# Limiting current density at an electrodeionisation membrane

An unfilled dilute compartment lies between a cation-exchange membrane and an anion-exchange membrane and contains a dissolved binary salt. At either membrane,

$$
i_{\lim}=\frac{F\,D\,c}{d\,(t_m-t_s)} .
$$

Here $F$ is the Faraday constant, $c$ the equivalent concentration in the bulk, $D$ the salt diffusivity and $d$ the thickness of the stagnant film at the membrane. The counterion is the ion that the membrane admits, and the co-ion is the other one. The counterion carries the fraction $t_m$ of the current in the membrane and $t_s$ in the solution.

The comments below take the formula apart and derive it from these premises:

1. The compartment holds no resin, so dissolved ions carry all the current through the film. Transport runs along the membrane normal, without flow in that direction.
2. The solutes are one cation and one anion, fully dissociated. Hydrogen, hydroxide and hydrogensulfate ions are left out of the model.
3. The solution is ideal and isothermal. Each ion has a constant diffusivity and obeys the Nernst–Planck equation, with its mobility given by the Nernst–Einstein relation.
4. The state is steady, and no reaction produces or consumes ions.
5. The film is electrically neutral, and its thickness does not depend on the current.

## Comment 1. On $c$: why equivalents

Let index 1 denote the counterion and index 2 the co-ion, with $z_1$ and $z_2$ the magnitudes of their charge numbers. With molar concentrations $c_1$ and $c_2$, neutrality reads $z_1c_1=z_2c_2$. This common value is the equivalent concentration. Call it $C(x)$ inside the film and $c$ in the bulk:

$$
C(x)=z_1c_1(x)=z_2c_2(x).
$$

One function thus describes both ions. One mole of sodium sulfate releases two moles of Na⁺ and one mole of SO₄²⁻. Hence $C=2c_{\text{salt}}$, from either ion. Inserting the molar salt concentration in place of $c$ would halve the limiting current.

## Comment 2. On $i$: one sign convention for both membranes

Let $x$ run from the bulk edge of the film, $x=0$, to the membrane face, $x=d$. Let $s=+1$ if the counterion is a cation and $s=-1$ if it is an anion. With molar fluxes $N_k$ along $x$, define the equivalent fluxes $J_k=z_kN_k$. The electric current density along $x$ is $sF(J_1-J_2)$. Define

$$
i=F(J_1-J_2).
$$

Then $i$ is positive when the current drives counterions towards the membrane. The two membranes have opposite $x$ directions and opposite $s$, so a current crossing the compartment has the same sign of $i$ at both. With equal membrane areas and a uniform current, it also has the same value.

Define the dimensionless potential $\psi=sF\phi/(RT)$, where $\phi$ is the electric potential, $R$ the gas constant and $T$ the temperature. Multiplying each Nernst–Planck equation by $z_k$ gives, with primes for derivatives in $x$,

$$
J_1=-D_1\left(C'+z_1C\psi'\right),\qquad
J_2=-D_2\left(C'-z_2C\psi'\right).
$$

The first term in each bracket is diffusion and the second is migration. These equations hold at both membranes, so one derivation serves for both.

## Comment 3. On $D$ and $t_s$: where the electric field went

The final formula contains no field, although the field moves both ions. It drops out by elimination. Divide the first flux by $z_1D_1$ and the second by $z_2D_2$, then add. The terms in $C\psi'$ cancel:

$$
\frac{J_1}{z_1D_1}+\frac{J_2}{z_2D_2}
=-\left(\frac1{z_1}+\frac1{z_2}\right)C'.
$$

Replace $J_2$ by $J_1-i/F$ and multiply by $z_1z_2D_1D_2$:

$$
(z_1D_1+z_2D_2)J_1-z_1D_1\frac iF=-(z_1+z_2)D_1D_2\,C'.
$$

With the abbreviation $S=z_1D_1+z_2D_2$, division by $S$ gives

$$
J_1=-D\,C'+t_s\frac iF,\qquad
D=\frac{(z_1+z_2)D_1D_2}{S},\qquad
t_s=\frac{z_1D_1}{S}.
$$

Two special cases identify the coefficients. If $i=0$, both equivalent fluxes equal $-DC'$, so $D$ is the diffusivity of the salt as a whole. If $C'=0$, then $FJ_1/i=t_s$, so $t_s$ is the counterion's share of the current in a uniform solution.

The concentration cancels from $t_s$ because neutrality gives both ions the same $C$. Hence $t_s$ stays constant through the film even where the salt is depleted. $D$ is constant for the same reason.

The term $-DC'$ is not the diffusion term of the counterion alone, which is $-D_1C'$. The difference is migration in the part of the field that accompanies the concentration gradient.

## Comment 4. On $t_m$: what is continuous at the face

The ion concentrations may jump between solution and membrane. The derivation does not need their continuity; it needs continuity of flux. Take a thin slab that encloses the face and its space-charge layer, with its solution side at $x=d$. In the steady state, without reactions, as many counterions leave the slab as enter it. Therefore

$$
J_1=t_m\frac iF,\qquad
J_2=J_1-\frac iF=-(1-t_m)\frac iF .
$$

In this equation $t_m$ is the fraction of the current carried by the total counterion flux through the membrane, including any diffusive part.

If the diffusive part is to be shown separately, let $t_m^0$ be the migration share. Let $P$ be a fixed equivalent flux of salt leaking through the membrane into the dilute compartment. The face condition becomes $J_1=t_m^0\,i/F-P$. Equating this to the flux of Comment 3 gives

$$
-D\,C'=(t_m^0-t_s)\frac iF-P .
$$

The depleted face of Comment 6 has $-C'=c/d$, which leads to

$$
i_{\lim}=\frac{F\left(Dc/d+P\right)}{t_m^0-t_s}.
$$

For $t_m^0>t_s$ a leak into the dilute side raises the limit, because it feeds salt to the depleted face. From here on, $t_m$ is the total flux fraction and is taken as independent of current.

## Comment 5. On the difference $t_m-t_s$

Steadiness without reactions means $J_1'=0$, so the counterion flux has its face value throughout the film. Equate the expressions from Comments 3 and 4:

$$
-D\,C'+t_s\frac iF=t_m\frac iF
\quad\Longrightarrow\quad
C'=-\frac{(t_m-t_s)\,i}{F D}.
$$

The membrane removes counterions at the rate $t_m i/F$. The current-driven term in the solution supplies $t_s i/F$, and the gradient must supply the rest.

For $i>0$ there are three cases. If $t_m>t_s$, the solution is depleted at the face. If $t_m=t_s$, the concentration is uniform and this mechanism sets no limit. If $t_m<t_s$, salt accumulates there. The limiting-current formula belongs to the first case.

## Comment 6. On the word "limiting"

The right side of the gradient equation is constant. Integration from $C(0)=c$ gives a straight line:

$$
C(x)=c-\frac{(t_m-t_s)\,i}{F D}\,x .
$$

Its lowest value is at the face. A concentration cannot be negative, so $C(d)\ge0$ requires

$$
i\le\frac{F D c}{d\,(t_m-t_s)}=i_{\lim}.
$$

This is the stated result. For a larger current, the profile would be negative next to the membrane, so the premises admit no steady state there. Written with the limit, the face concentration is

$$
C(d)=c\left(1-\frac i{i_{\lim}}\right).
$$

## Comment 7. Why the limit is not $FD_1c/d$

Consider a perfectly selective membrane, $t_m=1$. Then $t_m-t_s=z_2D_2/S$, and

$$
\frac{D}{t_m-t_s}=\frac{(z_1+z_2)D_1}{z_2}
\quad\Longrightarrow\quad
i_{\lim}=\left(1+\frac{z_1}{z_2}\right)\frac{F D_1c}{d}.
$$

The 1 in the bracket is diffusion of the counterion, and $z_1/z_2$ is its migration. The co-ion diffusivity has cancelled, because the co-ion has no net flux.

Migration does not fade as the face is approached. From $J_2=0$ follows $C\psi'=C'/z_2$, so the product of concentration and field is constant even though each factor varies.

For sodium sulfate the bracket is $3/2$ at the cation membrane, where $z_1=1$ and $z_2=2$. It is $3$ at the anion membrane, where the charge numbers change places.

## Comment 8. What voltage the limit needs

The two fluxes also determine the field. Divide each flux by its ionic diffusivity and subtract:

$$
\frac{J_2}{D_2}-\frac{J_1}{D_1}=(z_1+z_2)C\psi'.
$$

Insert the fluxes of Comment 4:

$$
C\psi'=-\frac iF\,\frac{t_mD_2+(1-t_m)D_1}{(z_1+z_2)D_1D_2}.
$$

Division by $C'$ from Comment 5, with $D=(z_1+z_2)D_1D_2/S$, gives

$$
\psi'=K\frac{C'}C,\qquad
K=\frac{t_mD_2+(1-t_m)D_1}{S\,(t_m-t_s)} .
$$

For $t_s<t_m\le1$ the number $K$ is positive. Integration across the film gives $\psi(d)-\psi(0)=K\ln[C(d)/c]$. The magnitude $U$ of the potential difference across the film is therefore

$$
U=\frac{RT}{F}\,K\ln\frac1{1-i/i_{\lim}},
\qquad
i=i_{\lim}\left(1-e^{-FU/(KRT)}\right).
$$

At every finite $U$ the current lies below $i_{\lim}$, and it tends to $i_{\lim}$ as $U$ grows without bound. The limit is thus an asymptote of the neutral-film model. $U$ excludes the potential differences in the bulk, in the membranes and across the membrane faces.

## Comment 9. Neutrality next to a depleted face

A varying field implies some space charge, so premise 5 needs a consistency check. Let $\varepsilon$ be the permittivity of the solution, taken as constant. Poisson's equation gives the charge density $\rho=-\varepsilon\phi''$. Because $C'$ is constant, $\psi''=-K(C'/C)^2$. Compared with the charge density $FC$ of one ion species, the space charge is

$$
\eta=\frac{|\rho|}{FC}=\frac{\varepsilon RT}{F^2}\,\frac{K\,(C')^2}{C^3}.
$$

Neutrality is self-consistent where $\eta\ll1$. At fixed $C'$ the ratio diverges as $C\to0$, so the neutral description cannot hold right up to a fully depleted face. Accordingly, $i_{\lim}$ denotes the current at which the neutral profile reaches zero.

## Comment 10. Which membrane reaches its limit first

Let both membranes have the same $d$, $t_m$ and bulk concentration, with $t_m$ above both solution transport numbers. $D$ is unchanged when the ions exchange roles. The limits then differ through $t_s$ alone, and the smaller $t_s$ gives the smaller limit.

For sodium sulfate,

$$
t_{\mathrm{Na}}=\frac{D_{\mathrm{Na}}}{D_{\mathrm{Na}}+2D_{\mathrm{SO_4}}},\qquad
t_{\mathrm{SO_4}}=1-t_{\mathrm{Na}},\qquad
D=\frac{3D_{\mathrm{Na}}D_{\mathrm{SO_4}}}{D_{\mathrm{Na}}+2D_{\mathrm{SO_4}}}.
$$

The cation membrane therefore reaches its limit first if $D_{\mathrm{Na}}<2D_{\mathrm{SO_4}}$.

## Numerical illustration: sodium sulfate

The bulk of the unfilled compartment contains 0.1 mol/m³ of sodium sulfate at 298 K. The equivalent concentration is $c=2c_{\text{salt}}$, or 0.200 mol/m³.

The transport parameters are assumed values of a model solution and model membranes:

- assumed sodium-ion diffusivity: 1.3 × 10⁻⁹ m²/s
- assumed sulfate-ion diffusivity: 1.1 × 10⁻⁹ m²/s
- assumed film thickness at each membrane: 0.1 mm
- assumed counterion transport number in each membrane: 0.98
- assumed relative permittivity of the solution: 80

The formulas of Comment 10 give a salt diffusivity of 1.23 × 10⁻⁹ m²/s. The limiting currents follow from

$$
i_{\lim}^{\text{cation}}=\frac{FDc}{d\,(t_m-t_{\mathrm{Na}})},\qquad
i_{\lim}^{\text{anion}}=\frac{FDc}{d\,(t_m-t_{\mathrm{SO_4}})} .
$$

The last column gives the film potential difference when each membrane runs at 0.95 of its own limit.

| Membrane | Counterion | $t_s$ | $i_{\lim}$ in A/m² | $U$ in mV |
|---|---|---|---|---|
| cation-exchange | Na⁺ | 0.371 | 0.389 | 39.9 |
| anion-exchange | SO₄²⁻ | 0.629 | 0.673 | 81.1 |

At these operating points the space-charge ratio $\eta$ is largest at the membrane face, where $C$ is smallest. It equals 3.53 × 10⁻⁴ at the cation membrane and 7.17 × 10⁻⁴ at the anion membrane. Both values are below one hundredth, so the neutral film is self-consistent there.

The cation membrane levels off at a lower current density than the anion membrane, and it does so at a smaller film potential difference. The curves show $i(U)$ from Comment 8 for each film, with 0.1 mol/m³ of sodium sulfate at 298 K, $d$ = 0.1 mm, $t_m$ = 0.98 and the ion diffusivities listed above; the horizontal lines mark the two limits. Beyond 0.95 of each limit, the curves continue the neutral-film model past the operating points checked here, and neutrality eventually fails as the face is depleted.

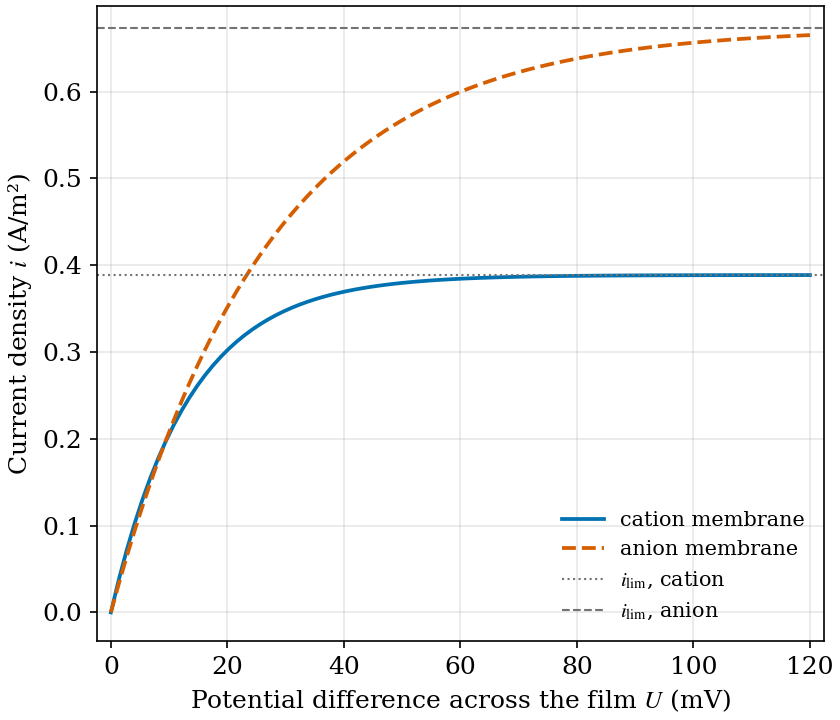

The cation membrane has the lower limit. As the common current density approaches it, the face concentration at the anion membrane tends to the fraction $1-i_{\lim}^{\text{cation}}/i_{\lim}^{\text{anion}}$ of the bulk value, which is 0.423. In this model compartment, depletion at the cation membrane therefore sets the limiting current density, 0.389 A/m².